# Appendix A. Confinement energy in the cyclotron mass of a nitride electron gas

The density-dependent cyclotron mass of a two-dimensional electron gas follows from a dispersion law with two parameters, a mass $m$ and a nonparabolicity $a$. Inserting bulk values for them assumes that the subband disperses like the bulk band at zero wave vector normal to the layer, so that motion across the channel contributes nothing to the mass. This appendix drops that assumption, derives the resulting correction and evaluates it for a model InAlN/GaN channel.

## A.1 The formula without confinement

The following premises hold throughout. The electrons move independently in a static potential and occupy one spin-degenerate subband, filled as at zero temperature to a sheet density $n$. The bulk conduction band is isotropic. The magnetic field is normal to the layer and weak enough for semiclassical orbits. Units are SI, $e>0$ is the elementary charge and $m_0$ is the free-electron mass.

For an in-plane wave vector of magnitude $k$, let $\kappa$ be the bulk band energy measured from the conduction-band edge. It is taken to obey

$$\kappa(1+a\kappa)=\gamma,\qquad \gamma\equiv\frac{\hbar^2k^2}{2m},\qquad a>0. \tag{A1}$$

An orbit of energy $E$ encloses the area $S=\pi k^2$ in wave-vector space, and its cyclotron mass is

$$m_c=\frac{\hbar^2}{2\pi}\frac{dS}{dE}=m\,\frac{d\gamma}{dE}. \tag{A2}$$

Suppose that the subband energy $E$ equals $\kappa$ plus a constant. Then $m_c=ms$, where

$$s\equiv1+2a\kappa=\sqrt{1+4a\gamma}.$$

Two spin states per wave vector give $n=k_F^2/2\pi$, so that $\gamma_F=\pi\hbar^2n/m$ at the Fermi level. The mass there is

$$m_c^{(0)}=m\sqrt{1+\frac{4\pi a\hbar^2n}{m}}. \tag{A3}$$

The parameter $a$ is fixed by a two-band model. A conduction band and a valence band are separated by a gap $E_g$, each carries the free-electron energy $\hbar^2k^2/2m_0$, and they are coupled by a matrix element $Pk$. The upper eigenvalue is

$$E_+=\frac{\hbar^2k^2}{2m_0}-\frac{E_g}{2}+\sqrt{\frac{E_g^2}{4}+P^2k^2}.$$

Requiring its $k^2$ term to equal $\gamma$ gives $P^2k^2=E_g(1-m/m_0)\gamma$. The next term of the square root is then $-(1-m/m_0)^2\gamma^2/E_g$. Since (A1) gives $\kappa=\gamma-a\gamma^2+\dots$, the two dispersions agree through order $k^4$ when

$$a=\frac{(1-m/m_0)^2}{E_g}. \tag{A4}$$

From here on, (A1) with this value of $a$ defines the bulk band of the model at all orders in $k$.

## A.2 Where the assumption enters

The step under examination is the supposition that $E-\kappa$ does not depend on $k$. In a parabolic band the energies of motion along and across the channel add, and the supposition holds. In (A1) the two motions are coupled, because the band energy is a nonlinear function of the total squared wave vector.

To keep this coupling, let $z$ be the coordinate normal to the layer and $V(z)$ the conduction-band edge. The channel is assumed to have hard walls at $z=0$ and $z=L$. In (A1), replace the band energy by $E-V(z)$ and the squared wave vector by $k^2-d^2/dz^2$. The model is the resulting scalar envelope equation, with the operators ordered as written:

$$\left[-\frac{\hbar^2}{2m}\frac{d^2}{dz^2}+\gamma\right]\psi=\left[(E-V)+a(E-V)^2\right]\psi,\qquad \psi(0)=\psi(L)=0. \tag{A5}$$

We require $1+2a(E-V)>0$ throughout the channel, which keeps the local energy on the conduction branch of the quadratic law.

At fixed $E$, equation (A5) states that $-\gamma$ is an eigenvalue of the Hermitian operator

$$\hat M(E)=-\frac{\hbar^2}{2m}\frac{d^2}{dz^2}-(E-V)-a(E-V)^2. \tag{A6}$$

Its eigenvalues are nondegenerate, and the lowest belongs to the ground subband. The boundary conditions do not depend on $E$, so the Hellmann–Feynman theorem gives $d\gamma/dE=-\langle\partial\hat M/\partial E\rangle$, with the average taken in the normalised state $\psi$. The potential is held fixed in this derivative, because (A2) compares neighbouring orbits in one and the same channel. It follows that

$$m_c=m\left[1+2a\langle E-V\rangle\right]. \tag{A7}$$

The mass is therefore set by the mean height of the state above the local band edge, a quantity independent of the zero of energy. Writing $E=\kappa+W$, which defines the confinement energy $W$, turns (A7) into

$$m_c=m\left[s+2a\langle W-V\rangle\right]. \tag{A8}$$

Equation (A3) is the first term of (A8). The assumption consists in discarding the second.

## A.3 The first correction

The definitions of $\kappa$ and $s$ give the identity

$$(E-V)+a(E-V)^2-\gamma=s(W-V)+a(W-V)^2.$$

Inserting it in (A5) and dividing by $s$ yields

$$\left[-\frac{\hbar^2}{2ms}\frac{d^2}{dz^2}+V-\frac{a}{s}(W-V)^2\right]\psi=W\psi. \tag{A9}$$

Without its last term on the left, this is an ordinary Schrödinger equation for a particle of mass $ms$. An electron that moves faster along the channel is thus heavier in its motion across it, and its confinement energy is lower. This makes $W$ depend on $k$.

Let $\psi_0$ and $W_0$ be the ground state and energy of that Schrödinger equation, and let $\langle\cdots\rangle_0$ denote averages in $\psi_0$. We treat the last term as a perturbation, on the premise that $a/s$ times the root-mean-square value of $W_0-V$ is small compared with unity. No expansion in $a\gamma$ is needed, since $s$ is kept whole.

At lowest order the average in (A8) is the kinetic energy of the confined motion,

$$T\equiv\langle W_0-V\rangle_0=\frac{\hbar^2}{2ms}\int_0^L\left|\frac{d\psi_0}{dz}\right|^2dz>0.$$

Evaluating $s$ and $T$ at the Fermi level gives the corrected mass

$$m_c^{(1)}=m\sqrt{1+\frac{4\pi a\hbar^2n}{m}}+2amT. \tag{A10}$$

The first correction is positive for any shape of the well. It contains the kinetic part of the confinement energy, and the potential enters through its effect on $\psi_0$.

A flat well provides a check. For $V=0$ the ground state of (A5) is proportional to $\sin(\pi z/L)$, and $E(1+aE)=\gamma+t$ with $t=\pi^2\hbar^2/2mL^2$. Equation (A2) then gives

$$m_c=m\sqrt{s^2+4at}=m\left(s+\frac{2at}{s}+\dots\right),$$

which agrees with (A10) because $T=t/s$ in this well.

## A.4 A triangular well and the next term

At a polar heterojunction, positive interface charge binds the electrons on the channel side $z>0$. Let $\varepsilon$ be the static permittivity of the channel, and assume that the electric field vanishes behind the gas. If a fraction $f(z)$ of the electrons lies beyond $z$, Gauss's law gives a field of magnitude $enf/\varepsilon$ there. Averaging over the electrons amounts to integrating over $f$ from 0 to 1, which gives the factor $1/2$ for any density profile. The assumed model potential is a uniform field of this mean strength:

$$V(z)=eFz,\qquad F=\frac{en}{2\varepsilon}. \tag{A11}$$

The unperturbed ground state is then an Airy function,

$$\psi_0\propto\mathrm{Ai}(y),\qquad y=\frac{z}{\ell}-\zeta_1,\qquad \ell=\left(\frac{\hbar^2}{2ms\,eF}\right)^{1/3},\qquad W_0=\zeta_1eF\ell.$$

Here $-\zeta_1$ is the first zero of Ai, with $\zeta_1$ = 2.3381. We take the far wall to lie many lengths $\ell$ beyond the turning point $\zeta_1\ell$ and extend the averages to infinity. The numerical solution in Section A.6 retains that wall.

Since $W_0-V=-eF\ell y$, two moments of $y$ are needed. With $A=\mathrm{Ai}(y)$ and $A''=yA$, differentiation verifies the antiderivatives

$$\int A^2dy=yA^2-A'^2,$$

$$\int yA^2dy=\tfrac13\left(y^2A^2-yA'^2+AA'\right),$$

$$\int y^2A^2dy=\tfrac15\left(y^3A^2-y^2A'^2+2yAA'-A^2\right).$$

All three vanish at infinity, and $A=0$ at the lower limit $y=-\zeta_1$. Hence $\langle y\rangle_0=-\zeta_1/3$ and $\langle y^2\rangle_0=\zeta_1^2/5$, or

$$T=\frac{W_0}{3},\qquad \left\langle(W_0-V)^2\right\rangle_0=\frac{W_0^2}{5}. \tag{A12}$$

One third of the confinement energy therefore enters (A10), and at fixed density the correction scales as $F^{2/3}$.

The second moment supplies the next term. First-order perturbation theory in (A9) lowers $W$ by $aW_0^2/5s$, so the subband dispersion is

$$E=\kappa+W_0\left[1-\frac{\eta}{5}+O(\eta^2)\right],\qquad \eta\equiv\frac{aW_0}{s}. \tag{A13}$$

At fixed $F$, the energy $W_0$ varies as $s^{-1/3}$ and the product $W_0\eta$ as $s^{-5/3}$. Using $d\kappa/d\gamma=1/s$ and $ds/d\gamma=2a/s$, we find

$$\frac{dE}{d\gamma}=\frac1s\left[1-\frac23\eta+\frac23\eta^2+O(\eta^3)\right].$$

Inverting this series in (A2) gives, at the Fermi level,

$$m_c=m_c^{(0)}\left[1+\frac23\eta-\frac29\eta^2+O(\eta^3)\right]. \tag{A14}$$

The linear term equals $2amW_0/3$. It reproduces (A10), this time from the slope of the dispersion. The quadratic term has the opposite sign, and its magnitude relative to the linear term is $\eta/3$.

## A.5 Dependence on density

To first order in $a$, equation (A10) reduces to

$$m_c=m\left[1+2a(\gamma_F+T_0)\right], \tag{A15}$$

where $T_0$ is $T$ evaluated with $s=1$. At this order, (A3) keeps its form if $m$ is replaced by the subband-edge mass $m(1+2aT_0)$. In the potential (A11), however, that mass itself depends on density, because $T_0$ grows as $n^{2/3}$.

The ratio of the confinement term to the band-filling term follows from (A11) and (A12). With the effective Bohr radius $a_B=4\pi\varepsilon\hbar^2/me^2$,

$$\frac{T_0}{\gamma_F}=\left(\frac{n_\times}{n}\right)^{1/3},\qquad n_\times=\frac{2\zeta_1^3}{27\pi a_B^2}. \tag{A16}$$

This ratio does not contain $a$. Weak nonparabolicity makes both terms small without making one small relative to the other. Confinement contributes more than band filling below $n_\times$, and above $n_\times$ its relative weight falls as the inverse cube root of the density.

If (A3) is solved for the nonparabolicity, with the bulk $m$ and the mass of the confined gas inserted, it returns an apparent value

$$a_{\mathrm{app}}=\frac{(m_c/m)^2-1}{4\gamma_F}. \tag{A17}$$

By (A15), $a_{\mathrm{app}}/a=1+T_0/\gamma_F$ at lowest order, so this inversion overestimates $a$.

## A.6 Size in a model InAlN/GaN channel

The sheet density is 2.5 × 10¹³ cm⁻², and $z$ lies along the $c$ axis. Two compiled values for wurtzite GaN at 300 K serve as inputs: the band gap of 3.44 eV (Wing 2021) and the static dielectric constant of 10.4 parallel to $c$ (Ioffe Institute). We assume a band-edge mass of 0.2 $m_0$ and a channel thickness of 10 nm, and represent the InAlN barrier by the hard wall at $z=0$. The results below belong to this model.

Equation (A4) gives $a$ = 0.186 eV⁻¹. At the Fermi level, $\gamma_F$ = 299 meV, $\kappa$ = 284 meV and $s$ = 1.106. The field (A11) is 0.217 V/nm, which gives $\ell$ = 0.925 nm, $W_0$ = 471 meV and $T$ = 157 meV.

The premises can now be checked within the model:

- The expansion parameter is $\eta$ = 0.0792.
- The turning point lies at 2.16 nm, and the far wall is 8.5 lengths $\ell$ beyond it.
- At the Fermi energy, $1+2a(E-V)$ takes its smallest value at the far wall, where it is 0.47 and thus positive.
- Equation (A13) puts the Fermi level 747 meV above the band edge at the interface. The moments (A12) hold for any zero of Ai, so the same equation with $s=1$ and the second zero, $\zeta_2$ = 4.0879, gives the bottom of the second subband. It lies at 824 meV, so this subband is empty in the potential (A11).

For a test that does not use the expansion in $\eta$, the operator (A6) is diagonalised in the lowest 30 functions $\sin(p\pi z/L)$, with $p$ a positive integer. Its lowest eigenvalue gives $\gamma(E)$. The energy is adjusted until $\gamma=\gamma_F$, and the derivative in (A2) is taken as a centred difference with a step of 1 meV to either side.

| Treatment | $m_c/m_0$ | Increase over $m$ (%) |
|---|---|---|
| Without confinement, (A3) | 0.2212 | 10.58 |
| First correction, (A10) | 0.2328 | 16.41 |
| Through order $\eta^2$, (A14) | 0.2325 | 16.26 |
| Numerical solution of (A5) | 0.2325 | 16.26 |

The first correction adds 0.0117 $m_0$, or 5.3% of the mass given by (A3). The quadratic term takes back 2.6% of that addition, and the numerical mass differs from (A14) by a relative amount of 2 × 10⁻⁵.

Measured against the increase $m_c^{(0)}-m$ that (A3) describes, the first correction is more than half as large: the ratio is 0.55. The lowest-order estimate (A16), with $a_B$ = 2.75 nm and $n_\times$ = 4.0 × 10¹² cm⁻², gives 0.54 for this ratio. Inserting the numerical mass in (A17) yields $a_{\mathrm{app}}$ = 0.294 eV⁻¹. In this channel, omitting the confinement energy thus underestimates the cyclotron mass by 4.9% and overestimates the nonparabolicity inferred from that mass by a factor of 1.58.

The sheet density $n$ is varied in the plot of the cyclotron mass, with $m$ = 0.2 $m_0$, $a$ = 0.186 eV⁻¹ and the permittivity held fixed, while the field follows (A11). The curves for (A10) and (A14) nearly coincide and lie above that for (A3) throughout. Their distance from it grows with density, but more slowly than the band-filling increase $m_c^{(0)}-m$, so confinement supplies the largest share of the total increase over $m$ at the low-density end.

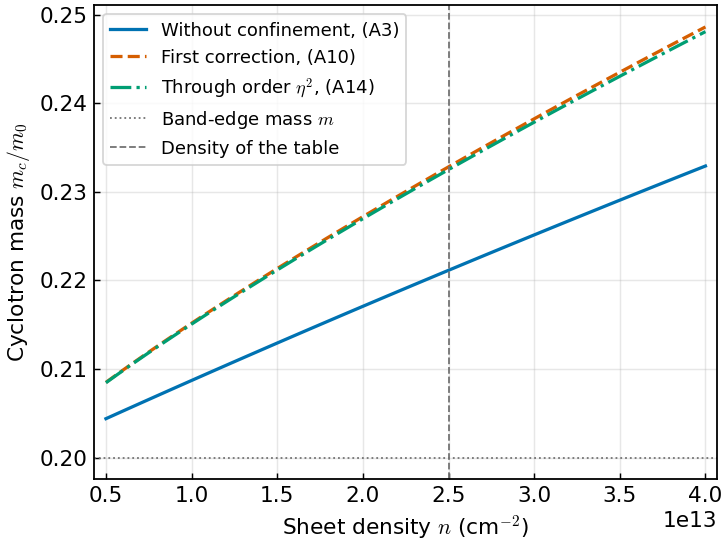

